\section*{Finite-cell correction to the Ham capture rate}

\subsection*{Premises}

In relaxation gettering a supersaturated solute diffuses to sinks that hold it at a lower concentration. Let $u$ be the dissolved concentration minus the value maintained at the sink surface. The cell model for the decay of this excess has five premises.

\begin{enumerate}
\item The sinks are spheres of fixed radius $r_0$. Their number density $N$ is counted per total volume, host plus sinks. Each sink is the centre of a spherical cell of radius $R>r_0$, defined by $4\pi R^3N/3=1$.
\item In the shell $r_0<r<R$ the solute diffuses with a constant coefficient $D>0$, without drift, sources or other traps.
\item The sink is perfect: $u=0$ at $r=r_0$, whatever amount has been captured.
\item No solute crosses the cell boundary: $\partial u/\partial r=0$ at $r=R$.
\item At $t=0$ the excess has a uniform value $u_0>0$ in the shell, so that the problem is spherically symmetric.
\end{enumerate}

Write $\varepsilon=r_0/R$ and $L=R-r_0$. The sinks occupy the volume fraction $f=\varepsilon^3$. The Ham rate is defined as
\begin{equation}\label{eq:ham}
\lambda_{\mathrm H}=4\pi Dr_0N=\frac{3Dr_0}{R^3}.
\end{equation}

\subsection*{Statement}

For $0<\varepsilon<1$, the fraction of the initial excess still dissolved at time $t$ is
\begin{equation}\label{eq:S}
S(t)=\sum_{n=0}^{\infty}w_n e^{-\lambda_nt},\qquad \lambda_n=Dk_n^2,
\end{equation}
where the weights $w_n$ are positive and sum to one, and $k_0<k_1<\dots$ are the positive roots of
\begin{equation}\label{eq:tan}
\tan[k(R-r_0)]=kR .
\end{equation}
The slowest rate is $\lambda_0=F\lambda_{\mathrm H}$, with a finite-cell factor $F$ that is a function of $\varepsilon$. For $r_0\ll R$,
\begin{equation}\label{eq:main}
\lambda_0=\frac{3Dr_0}{R^3}\left[1+\frac95\,\frac{r_0}{R}+\frac{459}{175}\left(\frac{r_0}{R}\right)^2+O(\varepsilon^3)\right].
\end{equation}
The leading correction is thus $\tfrac95f^{1/3}$, proportional to the cube root of the sink volume fraction. The factor obeys
\begin{equation}\label{eq:bounds}
1<F<\frac{1}{1-9\varepsilon/5},
\end{equation}
the lower bound for $0<\varepsilon<1$ and the upper bound for $0<\varepsilon<5/9$. The slowest mode has the weight
\begin{equation}\label{eq:w0}
w_0=1-\frac{108}{175}\,\varepsilon^2+O(\varepsilon^3).
\end{equation}

\subsection*{Proof}

\paragraph{1. The reference rate.}
By premise 2 and spherical symmetry, Fick's second law reads
\begin{equation}\label{eq:diff}
\frac{\partial u}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial u}{\partial r}\right).
\end{equation}
Around a single perfect sink in an unbounded host, the steady solution that tends to $u_\infty$ far away is $u_\infty(1-r_0/r)$. Its slope at the sink is $u_\infty/r_0$, so the sink captures $4\pi r_0^2D\,u_\infty/r_0=4\pi Dr_0u_\infty$ atoms per unit time. Assigning this current to each of $N$ sinks per unit volume, and identifying $u_\infty$ with the excess per unit volume, gives $du_\infty/dt=-\lambda_{\mathrm H}u_\infty$. Equation~\eqref{eq:ham} is therefore the rate for sinks that each act as if isolated.

\paragraph{2. The modes of the cell.}
Inserting $u=\psi(r)e^{-Dk^2t}$ into \eqref{eq:diff} and using premises 3 and 4 gives
\begin{equation}\label{eq:SL}
(r^2\psi')'=-k^2r^2\psi,\qquad \psi(r_0)=0,\qquad \psi'(R)=0 .
\end{equation}
Since $r_0>0$, this is a regular Sturm--Liouville problem. Its eigenvalues $k^2$ are real and simple, and its eigenfunctions form a complete orthogonal set with weight $r^2$. Multiply \eqref{eq:SL} by $\psi$ and integrate by parts. The boundary terms vanish, leaving
\begin{equation}
k^2\int_{r_0}^{R}\psi^2r^2\,dr=\int_{r_0}^{R}(\psi')^2r^2\,dr .
\end{equation}
The right side is positive, because a constant $\psi$ that vanishes at $r_0$ is zero throughout. Hence $k^2>0$, and we take $k>0$.

The substitution $v=r\psi$ turns \eqref{eq:SL} into $v''=-k^2v$ with $v(r_0)=0$. With a convenient normalisation the solution is
\begin{equation}\label{eq:psi}
\psi(r)=\frac{\sin[k(r-r_0)]}{kr},\qquad \psi'(r_0)=\frac1{r_0}.
\end{equation}
At the cell boundary,
\begin{equation}
\psi'(R)=\frac{kR\cos kL-\sin kL}{kR^2}=0 .
\end{equation}
If $\cos kL$ were zero, this condition would make $\sin kL$ zero too, which is impossible. Division by $\cos kL$ gives \eqref{eq:tan}.

\paragraph{3. Ordering of the roots.}
Put $x=kR$, so that $kL=(1-\varepsilon)x$. With the arctangent taken between $0$ and $\pi/2$, equation \eqref{eq:tan} is equivalent to
\begin{equation}\label{eq:branch}
1-\varepsilon=\frac{\arctan x+n\pi}{x},\qquad n=0,1,2,\dots
\end{equation}
Negative $n$ is excluded because $1-\varepsilon>0$. The representation
\begin{equation}\label{eq:rep}
\frac{\arctan x}{x}=\int_0^1\frac{ds}{1+x^2s^2}
\end{equation}
shows that the right side of \eqref{eq:branch} decreases strictly to zero as $x$ grows. It starts from $1$ for $n=0$ and from infinity for $n\ge1$. Each $n$ therefore supplies one root $x_n=k_nR$. At fixed $x$ the right side increases with $n$, so the roots increase with $n$, and the slowest mode is that with $n=0$. Equation~\eqref{eq:branch} also gives $x_1>\pi/(1-\varepsilon)$, that is, $\lambda_1>\pi^2D/L^2$.

Set $y=x_0^2$. Then $\lambda_0=Dy/R^2$ and $F=y/(3\varepsilon)$, and \eqref{eq:branch} with \eqref{eq:rep} becomes
\begin{equation}\label{eq:g}
\varepsilon=1-\frac{\arctan\sqrt y}{\sqrt y}=y\int_0^1\frac{s^2\,ds}{1+ys^2}.
\end{equation}
This relation contains neither $D$ nor a length, so $F$ is fixed by $\varepsilon$.

\paragraph{4. Expansion for a small sink.}
The right side of \eqref{eq:g} increases strictly from zero, so $y\to0$ as $\varepsilon\to0$. For $y<1$ the integrand can be expanded as a geometric series and integrated term by term:
\begin{equation}\label{eq:series}
\varepsilon=\frac y3-\frac{y^2}{5}+\frac{y^3}{7}-\dots
\end{equation}
This function is analytic at $y=0$ with nonzero slope. By the inverse function theorem, $y$ has a convergent power series $y=a_1\varepsilon+a_2\varepsilon^2+a_3\varepsilon^3+\dots$ near $\varepsilon=0$. Inserting it in \eqref{eq:series} and comparing the first three powers of $\varepsilon$ gives
\begin{equation}
\frac{a_1}{3}=1,\qquad
\frac{a_2}{3}-\frac{a_1^2}{5}=0,\qquad
\frac{a_3}{3}-\frac{2a_1a_2}{5}+\frac{a_1^3}{7}=0 .
\end{equation}
Solved in turn, these yield $a_1=3$, $a_2=27/5$ and $a_3/3=162/25-27/7=459/175$. Hence
\begin{equation}\label{eq:F}
F=\frac{y}{3\varepsilon}=1+\frac95\varepsilon+\frac{459}{175}\varepsilon^2+O(\varepsilon^3),
\end{equation}
which is \eqref{eq:main}.

\paragraph{5. Bounds.}
The denominator of the integrand in \eqref{eq:g} exceeds one for $s>0$. Thus $\varepsilon<y/3$, or $F>1$.

For the upper bound, regard $3s^2$ as a probability density on $0\le s\le1$. The mean of $s^2$ under it is $3/5$. The function $1/(1+yz)$ is strictly convex in $z\ge0$, so Jensen's inequality with $z=s^2$ gives
\begin{equation}
\varepsilon=\frac y3\int_0^1\frac{3s^2\,ds}{1+ys^2}>\frac{y/3}{1+3y/5}.
\end{equation}
With $y=3\varepsilon F$ this reads $F(1-9\varepsilon/5)<1$. For $\varepsilon<5/9$ the bracket is positive, and division by it completes \eqref{eq:bounds}.

\paragraph{6. Weights of the modes.}
Two integrals are needed to expand the uniform initial state. Integrating \eqref{eq:SL} across the shell and using \eqref{eq:psi} gives the first,
\begin{equation}\label{eq:I}
I_n=\int_{r_0}^R\psi_nr^2\,dr=\frac{r_0^2\psi_n'(r_0)}{k_n^2}=\frac{r_0}{k_n^2}.
\end{equation}
For the second, \eqref{eq:tan} implies $\sin2k_nL=2x_n/(1+x_n^2)$, so that
\begin{equation}
J_n=\int_{r_0}^R\psi_n^2r^2\,dr
=\frac1{k_n^2}\left[\frac L2-\frac{\sin2k_nL}{4k_n}\right]
=\frac{R}{2k_n^2}\,\frac{(1-\varepsilon)x_n^2-\varepsilon}{1+x_n^2}.
\end{equation}
By orthogonality, the solution that satisfies premise 5 is
\begin{equation}
u(r,t)=u_0\sum_{n=0}^\infty\frac{I_n}{J_n}\,\psi_n(r)\,e^{-\lambda_nt}.
\end{equation}
Integrating over the shell and dividing by the initial content $4\pi u_0(R^3-r_0^3)/3$ gives \eqref{eq:S}, with
\begin{equation}\label{eq:w}
w_n=\frac{3I_n^2}{(R^3-r_0^3)J_n}
=\frac{6\varepsilon^2(1+x_n^2)}{(1-\varepsilon^3)\,x_n^2\,[(1-\varepsilon)x_n^2-\varepsilon]} .
\end{equation}
The first form shows that $w_n>0$. Parseval's identity for the constant function, $\sum_n I_n^2/J_n=(R^3-r_0^3)/3$, shows that the weights sum to one. Since $\lambda_n\ge\lambda_1$ for $n\ge1$, it follows that
\begin{equation}\label{eq:rest}
0<S(t)-w_0e^{-\lambda_0t}\le(1-w_0)\,e^{-\lambda_1t}.
\end{equation}

To expand $w_0$, insert $x_0^2=3\varepsilon F$ with \eqref{eq:F}. The square bracket in \eqref{eq:w} becomes $2\varepsilon[1+\tfrac65\varepsilon+\tfrac{216}{175}\varepsilon^2+O(\varepsilon^3)]$, and therefore
\begin{equation}
w_0=\frac{1+3\varepsilon+\tfrac{27}{5}\varepsilon^2+O(\varepsilon^3)}{1+3\varepsilon+\tfrac{1053}{175}\varepsilon^2+O(\varepsilon^3)}
=1-\frac{108}{175}\varepsilon^2+O(\varepsilon^3).
\end{equation}
This is \eqref{eq:w0} and completes the proof. The finite cell changes the rate at first order in $\varepsilon$, whereas the faster modes acquire weight at second order.

\subsection*{Origin of the coefficient 9/5}

By \eqref{eq:psi}, the mode $\psi_0$ has the same slope at the sink as the isolated-sink profile $1-r_0/r$, and so delivers the same current. The decay rate is current divided by content, so $F$ measures how much less solute the cell holds than a cell filled to unit concentration. With $\rho=r/R$, equation \eqref{eq:I} expresses this as
\begin{equation}\label{eq:content}
\frac1F=\frac{3I_0}{R^3}=3\int_\varepsilon^1\psi_0\,\rho^2\,d\rho .
\end{equation}
Expanding the sine in \eqref{eq:psi} with $x_0^2=3\varepsilon+O(\varepsilon^2)$ gives, uniformly in the shell,
\begin{equation}
\psi_0=1-\frac{\varepsilon}{\rho}-\frac{\varepsilon\rho^2}{2}+O(\varepsilon^2).
\end{equation}
In \eqref{eq:content} the term $\varepsilon/\rho$, the depletion around an isolated sink, removes $3\varepsilon/2$. The term $\varepsilon\rho^2/2$, which cancels the slope of that profile at the cell boundary, removes $3\varepsilon/10$. Together they give $1/F=1-9\varepsilon/5+O(\varepsilon^2)$, in agreement with \eqref{eq:F}.

\subsection*{Illustration: a dense band of voids in silicon}

Model a band of nearly spherical voids in silicon as a set of identical cells obeying premises 1 to 5, each void being a spherical perfect sink for a dissolved metal. Premise 4 holds for every cell, so the quantity computed is the capture of metal already inside the band, with no exchange through its faces. The assumed parameters are a void radius $r_0=10\ \mathrm{nm}$, a void density $N=4 \times 10^{15}\ \mathrm{cm^{-3}}$ and a metal diffusivity $D=10^{-6}\ \mathrm{cm^2/s}$. The results belong to this model.

The cell radius is $R=39.1\ \mathrm{nm}$, so $\varepsilon=0.256$ and the voids fill $1.68$ per cent of the band. The Ham rate is $\lambda_{\mathrm H}=5.03 \times 10^{4}\ \mathrm{s^{-1}}$. Solving \eqref{eq:branch} with $n=0$ gives $x_0=1.148$ and $\lambda_0=8.63 \times 10^{4}\ \mathrm{s^{-1}}$. The table compares this root with the truncated series and the upper bound.

\begin{center}
\begin{tabular}{lcc}
\hline
Evaluation & $F$ & $1/(F\lambda_{\mathrm H})$ in s\\
\hline
Ham rate & $1$ & $1.99 \times 10^{-5}$\\
Series \eqref{eq:F} to first order & $1.461$ & $1.36 \times 10^{-5}$\\
Series \eqref{eq:F} to second order & $1.632$ & $1.22 \times 10^{-5}$\\
Root of \eqref{eq:tan} & $1.716$ & $1.16 \times 10^{-5}$\\
Upper bound on $F$ in \eqref{eq:bounds} & $1.854$ & $1.07 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

The Ham rate lies $42$ per cent below $\lambda_0$. The first-order correction reduces the shortfall to $15$ per cent, and the second-order correction to $4.9$ per cent.

How large can the sink be, relative to its cell, before the truncated series fails? The figure shows $F$, which depends on $\varepsilon$ alone, from the lowest root of \eqref{eq:tan}, together with the series \eqref{eq:F} to first and second order and the upper bound in \eqref{eq:bounds}. All four curves leave the Ham value $F=1$ with the slope $9/5$ and stay close up to about $\varepsilon=1/10$, but at the $\varepsilon=0.256$ of the void band both truncations lie visibly below the root and the bound above it, and the gaps widen as $\varepsilon$ grows.

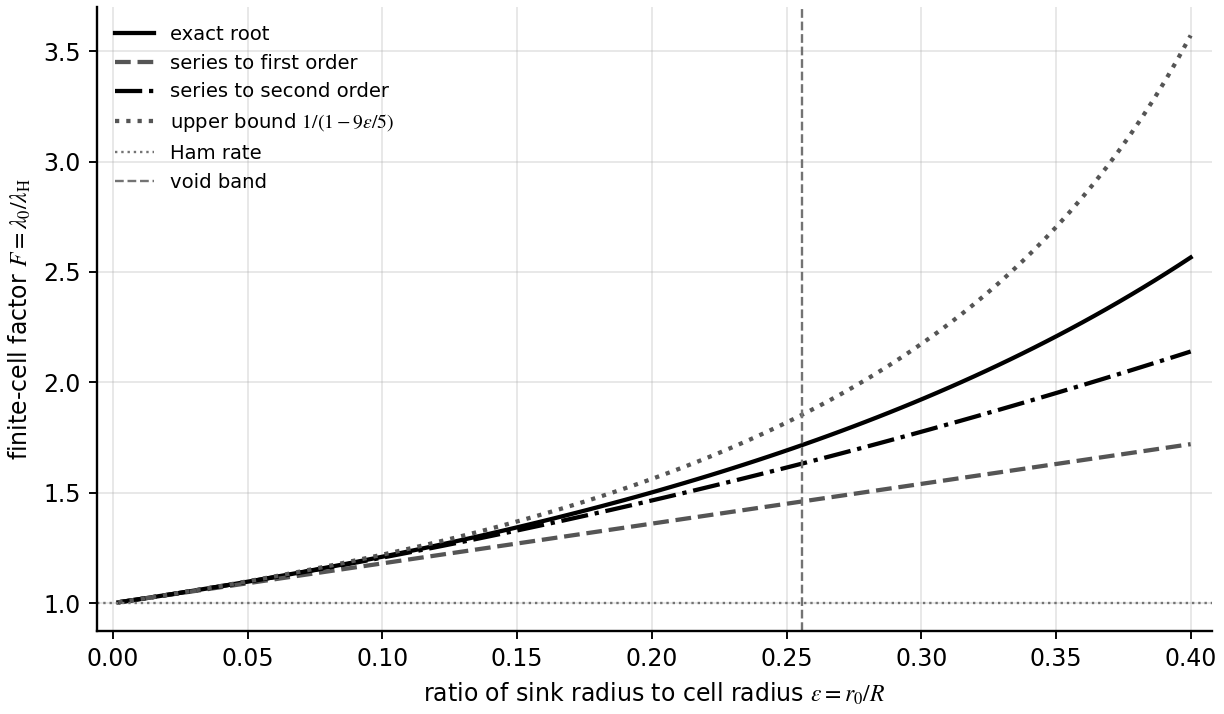

The next root is $x_1=6.115$, so $\lambda_1/\lambda_0=28.4$, and \eqref{eq:w} gives $w_0=0.970$. The slowest term of \eqref{eq:S} falls to a chosen residual fraction $S_*=0.01$ at
\begin{equation}
t_*=\frac{1}{\lambda_0}\ln\frac{w_0}{S_*}=5.30 \times 10^{-5}\ \mathrm{s}.
\end{equation}
By \eqref{eq:rest}, all other modes together then add at most $1.2 \times 10^{-58}$ to $S$. A single exponential with the Ham rate reaches the same fraction at $\ln(1/S_*)/\lambda_{\mathrm H}=9.16 \times 10^{-5}\ \mathrm{s}$, which is longer than the capture time of the cell model by a factor of $1.73$.